# Diffusion through an oxide mask into silicon

An oxide layer of thickness $d$ occupies $-d<x<0$ and silicon occupies $x>0$. The dopant concentrations are $C_{\rm ox}(x,t)$ and $C_{\rm Si}(x,t)$, and the diffusivities $D_{\rm ox}$ and $D_{\rm Si}$ are positive constants. The oxide thickness is constant, both layers are free of dopant at $t=0$, and from then on the outer face of the oxide is held at $C_{\rm ox}(-d,t)=C_0$. This $C_0$ is a concentration inside the oxide. The silicon is semi-infinite and $C_{\rm Si}$ vanishes as $x\to\infty$.

At the interface, segregation equilibrium and conservation of dopant require

$$C_{\rm Si}(0,t)=k\,C_{\rm ox}(0,t),\qquad D_{\rm ox}\frac{\partial C_{\rm ox}}{\partial x}\Big|_{0}=D_{\rm Si}\frac{\partial C_{\rm Si}}{\partial x}\Big|_{0}.$$

The segregation coefficient $k>0$ is thus defined as silicon over oxide. Two combinations will recur:

$$b=k\sqrt{\frac{D_{\rm Si}}{D_{\rm ox}}},\qquad r=\frac{b-1}{b+1}.$$

Since $b$ is positive and finite, $|r|<1$. The Laplace transform is $\bar f(s)=\int_0^\infty e^{-st}f(t)\,dt$ with $s>0$.

## Problem 1. The transform of a diffusion front

Show that for $a>0$ the function $\operatorname{erfc}\!\big(a/(2\sqrt t)\big)$ has the Laplace transform $e^{-a\sqrt s}/s$.

### Solution

The function tends to zero as $t\to0$ and is bounded, so integration by parts gives

$$\int_0^\infty e^{-st}\operatorname{erfc}\frac{a}{2\sqrt t}\,dt=\frac1s\int_0^\infty e^{-st}\,\frac{a}{2\sqrt\pi\,t^{3/2}}\,e^{-a^2/(4t)}\,dt .$$

Substitute $u=a/(2\sqrt t)$ and set $\beta=a\sqrt s/2$. The right side becomes

$$\frac1s\,\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-\beta^2/u^2}\,du
=\frac{e^{-2\beta}}{s}\,\frac{2}{\sqrt\pi}\int_0^\infty e^{-(u-\beta/u)^2}\,du .$$

Call the last integral $I$. The replacement $u\to\beta/u$ leaves the exponential unchanged and turns $du$ into $(\beta/u^2)\,du$. The mean of the two forms is

$$I=\frac12\int_0^\infty e^{-(u-\beta/u)^2}\Big(1+\frac{\beta}{u^2}\Big)du=\frac12\int_{-\infty}^{\infty}e^{-v^2}dv=\frac{\sqrt\pi}{2},$$

where $v=u-\beta/u$. Hence the transform is $e^{-2\beta}/s=e^{-a\sqrt s}/s$.

## Problem 2. Matching the two layers

Find the transform $\bar C_{\rm Si}(x,s)$.

### Solution

With zero initial concentrations, the diffusion equations become $s\bar C=D\,\bar C''$ in each layer. Let $q=\sqrt{s/D_{\rm ox}}$ and $p=\sqrt{s/D_{\rm Si}}$. The solution that decays into the silicon is

$$\bar C_{\rm Si}=E\,e^{-px}.$$

In the oxide, write $\bar C_{\rm ox}=A\cosh qx-B\sinh qx$. The segregation condition gives $A=E/k$. The flux condition gives $D_{\rm ox}qB=D_{\rm Si}pE$, and therefore

$$B=\frac{D_{\rm Si}\,p}{D_{\rm ox}\,q}\,E=\sqrt{\frac{D_{\rm Si}}{D_{\rm ox}}}\,E=\frac{b}{k}\,E .$$

The oxide transform is then

$$\bar C_{\rm ox}=\frac Ek\,(\cosh qx-b\sinh qx).$$

At $x=-d$ it must equal $C_0/s$, which fixes $E$:

$$\bar C_{\rm Si}(x,s)=\frac{kC_0}{s}\,\frac{e^{-px}}{\cosh qd+b\sinh qd}.$$

## Problem 3. The series solution

Invert the transform, and verify the result against the conditions of the model.

### Solution

Separate the growing exponential in the denominator:

$$\cosh qd+b\sinh qd=\frac{1+b}{2}\,e^{qd}\left(1-r\,e^{-2qd}\right).$$

Because $|r|e^{-2qd}<1$, the geometric series converges and

$$\bar C_{\rm Si}=\frac{2kC_0}{1+b}\sum_{n=0}^{\infty}r^n\,\frac{e^{-(2n+1)qd-px}}{s}.$$

Each exponent has the form $-a_n\sqrt s$ with

$$a_n=\frac{(2n+1)d}{\sqrt{D_{\rm ox}}}+\frac{x}{\sqrt{D_{\rm Si}}}.$$

Problem 1 inverts each term. Since $0\le\operatorname{erfc}\le1$ for these arguments, the inverted series is dominated by $\sum|r|^n$. It converges uniformly in $t$, and its sum may be transformed term by term. Uniqueness of the Laplace transform for continuous functions then gives

$$\boxed{C_{\rm Si}(x,t)=\frac{2kC_0}{1+b}\sum_{n=0}^{\infty}\left(\frac{b-1}{b+1}\right)^{n}\operatorname{erfc}\!\left[\frac{(2n+1)d}{2\sqrt{D_{\rm ox}t}}+\frac{x}{2\sqrt{D_{\rm Si}t}}\right]}$$

The same expansion of $\bar C_{\rm ox}$ yields

$$C_{\rm ox}(x,t)=C_0\sum_{n=0}^{\infty}r^n\left\{\operatorname{erfc}\frac{(2n+1)d+x}{2\sqrt{D_{\rm ox}t}}-r\operatorname{erfc}\frac{(2n+1)d-x}{2\sqrt{D_{\rm ox}t}}\right\}.$$

The conditions can now be checked directly.

- **Outer face.** At $x=-d$ the sum telescopes. The term $\operatorname{erfc}(0)=1$ survives, so $C_{\rm ox}=C_0$.
- **Segregation.** At $x=0$ the braces contain the factor $1-r=2/(1+b)$. Multiplication by $k$ reproduces $C_{\rm Si}(0,t)$.
- **Flux.** Put $\alpha_n=(2n+1)d/(2\sqrt{D_{\rm ox}t})$. Differentiation on the oxide side brings the factor $1+r=2b/(1+b)$, and the flux toward the silicon is
$$J(t)=\frac{2bC_0}{1+b}\sqrt{\frac{D_{\rm ox}}{\pi t}}\sum_{n=0}^{\infty}r^n e^{-\alpha_n^2}.$$
The silicon side gives the same sum with prefactor $\frac{2kC_0}{1+b}\sqrt{D_{\rm Si}/(\pi t)}$. The two agree because $k\sqrt{D_{\rm Si}}=b\sqrt{D_{\rm ox}}$.
- **Long times.** As $t\to\infty$ at fixed $x$, each error function complement tends to 1. Since $\sum r^n=(1+b)/2$, the concentration tends to $kC_0$, the value in segregation equilibrium with an oxide at $C_0$.

The index $n$ counts round trips in the oxide. The oxide series shows a factor $-r$ at each reflection from the interface and $-1$ at each reflection from the outer face, hence $r$ per round trip. For $b=1$ the interface reflects nothing, and the series reduces to its first term.

## Problem 4. Truncation and dose

Take $b\ge1$. Bound the error made by keeping the first $N$ terms, and find the dose $Q(t)=\int_0^\infty C_{\rm Si}\,dx$ that has entered the silicon.

### Solution

For $b\ge1$ all terms are non-negative. The complementary error function decreases with its argument, so each omitted one is at most that with $n=N$. The remainder therefore obeys

$$0\le R_N\le\frac{2kC_0}{1+b}\,\frac{r^N}{1-r}\operatorname{erfc}\!\left(\alpha_N+\frac{x}{2\sqrt{D_{\rm Si}t}}\right)
=kC_0\,r^N\operatorname{erfc}\!\left(\alpha_N+\frac{x}{2\sqrt{D_{\rm Si}t}}\right).$$

For the dose, define

$$\operatorname{ierfc}(\alpha)=\int_\alpha^\infty\operatorname{erfc}(y)\,dy=\frac{e^{-\alpha^2}}{\sqrt\pi}-\alpha\operatorname{erfc}(\alpha),$$

where the second form follows by parts. Substituting $y=\alpha_n+x/(2\sqrt{D_{\rm Si}t})$ in each term gives a factor $2\sqrt{D_{\rm Si}t}$. With $k\sqrt{D_{\rm Si}}=b\sqrt{D_{\rm ox}}$,

$$Q(t)=\frac{4bC_0}{1+b}\sqrt{D_{\rm ox}t}\,\sum_{n=0}^{\infty}r^n\operatorname{ierfc}(\alpha_n).$$

Integrating the bound on $R_N$ over $x$ shows that $N$ terms of this series leave a remainder of at most $2kC_0\sqrt{D_{\rm Si}t}\;r^N\operatorname{ierfc}(\alpha_N)$.

## Problem 5. Arsenic through a thin oxide

A model arsenic source holds the outer face of a 50 nm oxide at $C_0=$ 10²⁰ cm⁻³ for 3600 s at 1150 °C. The silicon beneath has a uniform acceptor concentration $C_B=$ 10¹⁶ cm⁻³. Each arsenic atom in silicon is taken to supply one active donor, and the acceptors are taken to be immobile and fully active.

The assumed model parameters at this temperature are $D_{\rm ox}=$ 10⁻¹⁵ cm²/s, $D_{\rm Si}=$ 10⁻¹³ cm²/s and $k=$ 10. Find the surface concentration, the dose and the junction depth. Then find when the mask fails, defined as the time at which $C_{\rm Si}(0,t)=C_B$, and the thickness that would postpone failure to the end of the step.

### Solution

**Parameters.** The definitions give $b=$ 100 and $r=$ 0.9802. The first front has

$$\alpha_0=\frac{d}{2\sqrt{D_{\rm ox}t}},$$

which equals 1.318. Two terms of each series are kept. At the end of the step, the bound of Problem 4 limits the omitted concentration at every depth to 1.2 × 10⁻¹⁵ of $C_B$. The omitted dose is at most 2.5 × 10⁻¹⁸ of the dose found below.

**Surface concentration.** At $x=0$,

$$C_{\rm Si}(0,t)=\frac{2kC_0}{1+b}\left[\operatorname{erfc}(\alpha_0)+r\operatorname{erfc}(3\alpha_0)\right],$$

which is 1.24 × 10¹⁸ cm⁻³. This exceeds $C_B$, so the surface has been converted to n-type.

**Dose.** Two terms of the dose series give $Q=$ 1.29 × 10¹³ cm⁻².

**Junction depth.** Let $\xi=x_j/(2\sqrt{D_{\rm Si}t})$. Setting $C_{\rm Si}=C_B$ gives

$$\operatorname{erfc}(\alpha_0+\xi)+r\operatorname{erfc}(3\alpha_0+\xi)=\frac{(1+b)C_B}{2kC_0}.$$

For $r>0$ the left side decreases with $\xi$, so the root is unique. It is $\xi=$ 1.142, and the junction lies at $x_j=$ 433 nm.

**Failure time.** At the surface, thickness and time enter through $\alpha_0$ alone. Failure therefore occurs at a fixed value $\alpha_f$, defined by

$$\operatorname{erfc}(\alpha_f)+r\operatorname{erfc}(3\alpha_f)=\frac{(1+b)C_B}{2kC_0}.$$

The root is $\alpha_f=$ 2.459. It is larger than $\alpha_0$, so the truncation bound is smaller here than at the end of the step. The failure time is

$$t_f=\frac{d^2}{4D_{\rm ox}\alpha_f^2},$$

or 1030 s. At fixed $k$, diffusivities and $C_B/C_0$, doubling the oxide thickness multiplies this time by 4.

The surface concentration $C_{\rm Si}(0,t)$ is plotted against time for oxides of 50 nm and 70 nm, with $C_0=$ 10²⁰ cm⁻³, $D_{\rm ox}=$ 10⁻¹⁵ cm²/s, $D_{\rm Si}=$ 10⁻¹³ cm²/s and $k=$ 10 held fixed. Each curve rises steeply through $C_B$ and then flattens, and the thicker oxide reaches $C_B$ later.

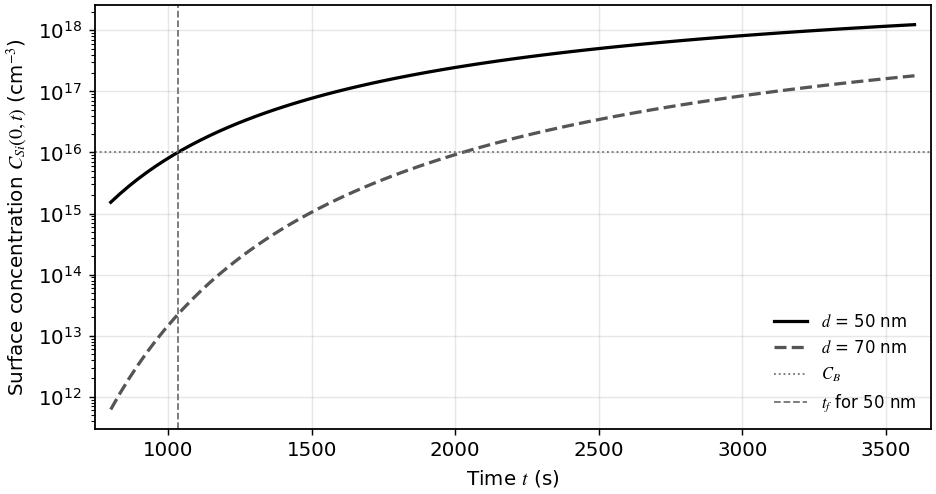

**Required thickness.** Failure at the end of the step corresponds to

$$d_f=2\alpha_f\sqrt{D_{\rm ox}t},$$

which is 93.3 nm. In this model a thicker oxide keeps the surface concentration below $C_B$ throughout the step.

**Dependence on the assumed parameters.** The prefactor can be written as

$$\frac{2k}{1+b}=2\sqrt{\frac{D_{\rm ox}}{D_{\rm Si}}}\;\frac{b}{1+b}.$$

Doubling $k$ at fixed diffusivities doubles $b$ and multiplies the first term by $2(1+b)/(1+2b)=$ 1.005. Doubling $D_{\rm ox}$ instead changes the prefactor and also reduces $\alpha_0$ by $\sqrt2$. The two-term surface concentration then grows by a factor of 4.24. For these parameters the predicted leakage through the mask is thus far more sensitive to the oxide diffusivity than to the segregation coefficient.